# Corrugation and friction of a hopping adatom from two planar fluxes

## Problem

A model adatom of assumed mass $m$ = 60 amu moves classically at $T$ = 800 K in the corrugation

$$V(s)=\frac E2\left[1+\cos\frac{2\pi s}{d}\right],$$

with assumed period $d$ = 0.3 nm. A harmonic bath exerts Ohmic friction with rate $\gamma$. The following data are made for this exercise. Each is a one-way flux divided by the population of one period:

- through the plane $s=0$: $k_0$ = 1.95 × 10¹⁰ s⁻¹;
- through the optimised plane containing the barrier top: $k_*$ = 7.8 × 10⁹ s⁻¹.

Their relative standard errors, $r_0$ = 1 % and $r_*$ = 1 %, are independent. Find $E$ and $\gamma$ with their standard errors.

## Solution

### 1. Integrating out the bath

Let $q=\sqrt m\,s$ and write $k_BT$ for the thermal energy. With mass-weighted bath coordinates,

$$H=\tfrac12\dot q^2+V+\tfrac12\sum_j\left[\dot x_j^2+w_j^2\left(x_j-\frac{c_jq}{w_j^2}\right)^2\right].$$

The dividing plane is $f=a_0q+\sum_ja_jx_j=0$. Define

$$N=a_0^2+\sum_ja_j^2,\qquad A=a_0+\sum_j\frac{a_jc_j}{w_j^2},\qquad B=\sum_j\frac{a_j^2}{w_j^2}.$$

A unit normal has $N=1$; keeping $N$ free removes the constraint. The mean of $\dot f$ over positive values, counted with zero for negative ones, is $\sqrt{Nk_BT/2\pi}$. Setting $x_j=c_jq/w_j^2+y_j$ gives $f=Aq+\sum_ja_jy_j$, where the sum is Gaussian with variance $Bk_BT$. Hence

$$k=\frac1{2\pi}\sqrt{\frac NB}\;\frac{\int_{-\infty}^{\infty}dq\,\exp\left[-\dfrac{V}{k_BT}-\dfrac{A^2q^2}{2Bk_BT}\right]}{\int_{\rm period}dq\,e^{-V/k_BT}}.$$

The denominator follows because, at fixed $y_j$, the slab between two successive translated planes covers one period of $q$.

### 2. Stationary plane

Let $\langle\cdot\rangle$ be the average with the weight in the numerator, and $K=A^2/B$. Setting the derivatives of $\ln k$ with respect to $a_0$ and $a_j$ to zero gives

$$\frac{a_0}{N}=\frac{A\langle q^2\rangle}{Bk_BT},\qquad
\frac{a_j}{N}-\frac{a_j}{w_j^2B}=\frac{\langle q^2\rangle}{k_BT}\left(\frac{Ac_j}{w_j^2B}-\frac{A^2a_j}{w_j^2B^2}\right).$$

Inserting the first into the second yields

$$a_j=\frac{a_0c_j}{w_j^2+\Lambda^2},\qquad \Lambda^2=\frac NB\left(\frac{K\langle q^2\rangle}{k_BT}-1\right).$$

These coefficients satisfy $a_0A=N+\Lambda^2B$. Therefore

$$K-\frac{k_BT}{\langle q^2\rangle}=\frac{A(a_0A-N)}{a_0B}=\Lambda^2\frac A{a_0}.$$

Integration by parts turns the left side into $-\langle qV'\rangle/\langle q^2\rangle$. For $\Lambda>0$ this is a Grote–Hynes equation with a temperature-dependent barrier frequency $\Omega$:

$$\Lambda^2+\Lambda\hat\gamma(\Lambda)=\Omega^2(T)=-\frac{\langle qV'\rangle}{\langle q^2\rangle},\qquad \hat\gamma(\Lambda)=\sum_j\frac{c_j^2}{w_j^2}\frac{\Lambda}{\Lambda^2+w_j^2}.$$

### 3. Ohmic bath and cosine barrier

For Ohmic friction, $\sum_j(c_j^2/w_j^2)F(w_j)\to(2\gamma/\pi)\int_0^\infty F(w)\,dw$, so that $\hat\gamma=\gamma$ and

$$\frac A{a_0}=1+\frac\gamma\Lambda,\qquad \frac B{a_0^2}=\frac{\gamma}{2\Lambda^3},\qquad \frac N{a_0^2}=1+\frac{\gamma}{2\Lambda}.$$

Use $\theta=2\pi s/d$, $u=E/2k_BT$, $\omega_b=(2\pi/d)\sqrt{E/2m}$, $\ell=\Lambda/\omega_b$ and $\eta=\gamma/\omega_b$. The flux ratio $\kappa=k/k_0$ is

$$\kappa=\ell\sqrt{\frac{2\ell+\eta}{\eta}}\sqrt{\frac u{2\pi}}\,J,\qquad
J=\int_{-\infty}^{\infty}e^{u(1-\cos\theta)-ug\theta^2/2}\,d\theta,\qquad g=\frac{2\ell(\ell+\eta)^2}{\eta}.$$

For $\ell\to\infty$ the plane becomes $s=0$ and $\kappa\to1$. For $\ell\to0$ the Gaussian spans many periods and $\kappa\to e^uI_0(u)\sqrt{\ell/2\eta}\to0$; such a plane does not separate neighbouring wells. The datum $k_*$ therefore denotes the first local minimum met as $\ell$ falls from infinity.

Step 3's choice of the first local minimum is illustrated by the flux ratio $\kappa(\ell)$, plotted with $u$ = 2.174 and $\eta$ = 2.006 held fixed at the values found in step 4. As $\ell$ falls, $\kappa$ drops from near 1 to the local minimum at $\ell$ = 0.3503, where it equals $k_*/k_0$. It then rises to a maximum above 1 before falling towards zero, below the value at the local minimum.

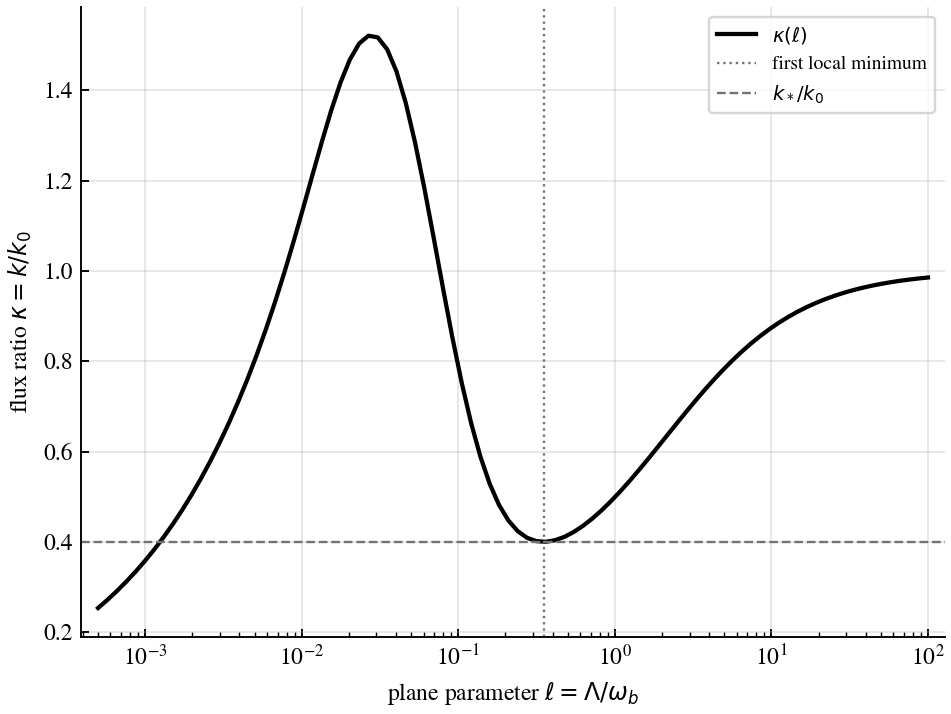

There, $\partial\ln\kappa/\partial\ell=0$ gives

$$u\langle\theta^2\rangle=\frac{\eta}{\ell(\ell+\eta)(2\ell+\eta)}.\tag{1}$$

With $W=\Omega/\omega_b$, this is equivalent to

$$\ell^2+\eta\ell=W^2=g-\frac1{u\langle\theta^2\rangle}=\frac{\langle\theta\sin\theta\rangle}{\langle\theta^2\rangle}.$$

### 4. Inferring the parameters

The population integral of the cosine is a modified Bessel function, so

$$k_0=\frac1d\sqrt{\frac{k_BT}{2\pi m}}\,\frac{e^{-u}}{I_0(u)}.$$

The right side falls monotonically with $u$. Its root is $u$ = 2.174, hence $E=2k_BTu$ = 0.2998 eV and $\omega_b$ = 1.03 × 10¹³ s⁻¹.

The second datum gives $\kappa=k_*/k_0$ = 0.4000. Eliminating $\ell$ and $\eta$ with (1) leaves one equation for $g$:

$$\kappa^2=\frac{J^2}{2\pi\langle\theta^2\rangle}\left[\frac{2}{ug\langle\theta^2\rangle}-1\right].$$

The root that belongs to the first local minimum is $g$ = 1.939, with $W$ = 0.9084. Then

$$\ell=W\sqrt{1-\frac{2W^2}{g}},\qquad \eta=\frac{2W^3}{\sqrt{g(g-2W^2)}}$$

give $\ell$ = 0.3503 and $\eta$ = 2.006. The friction rate is $\gamma=\eta\omega_b$ = 2.06 × 10¹³ s⁻¹.

### 5. Carrying the errors through

Let $e_0=\delta\ln k_0$ and $e_*=\delta\ln k_*$, both to first order. The first datum gives

$$\delta u=-\frac{e_0}{D},\qquad D=1+\frac{I_1(u)}{I_0(u)}.$$

At the minimum, the change of $\ell$ does not contribute to $\delta\ln\kappa$ in first order. Differentiating $\ln\kappa$ at fixed $\ell$ and using (1),

$$\frac{\partial\ln\kappa}{\partial\eta}=-\frac1{2\ell+\eta},\qquad
C\equiv\frac{\partial\ln\kappa}{\partial u}=\langle1-\cos\theta\rangle-\frac{\eta}{2u(2\ell+\eta)}.$$

Since $e_*-e_0=C\,\delta u-\delta\eta/(2\ell+\eta)$ and $\gamma\propto\eta\sqrt u$,

$$\delta\ln\gamma=S_0e_0-S_*e_*,\qquad S_*=\frac{2\ell+\eta}{\eta},\qquad S_0=S_*\left(1-\frac CD\right)-\frac1{2uD}.$$

The coefficients are $S_0$ = 1.20 and $S_*$ = 1.35. For independent errors,

$$\frac{\sigma_E}{E}=\frac{r_0}{uD},\qquad \frac{\sigma_\gamma}{\gamma}=\sqrt{S_0^2r_0^2+S_*^2r_*^2}.$$

These relative errors are 0.27 % and 1.8 %.

### 6. Effect of the barrier shape

Replacing the cosine by its parabola at the top sets $W=1$ and $\kappa=\ell$, so $\eta=(1-\kappa^2)/\kappa$. The same data would then give $\gamma$ = 2.16 × 10¹³ s⁻¹. This exceeds the result of step 4 by more than twice $\sigma_\gamma$.

## Answer

| Parameter of the model | Value | Standard error |
|---|---:|---:|
| $E$ (eV) | 0.2998 | 0.0008 |
| $\gamma$ (s⁻¹) | 2.06 × 10¹³ | 3.7 × 10¹¹ |

The values hold for classical motion, the cosine corrugation, Ohmic friction and the assumed $m$ and $d$.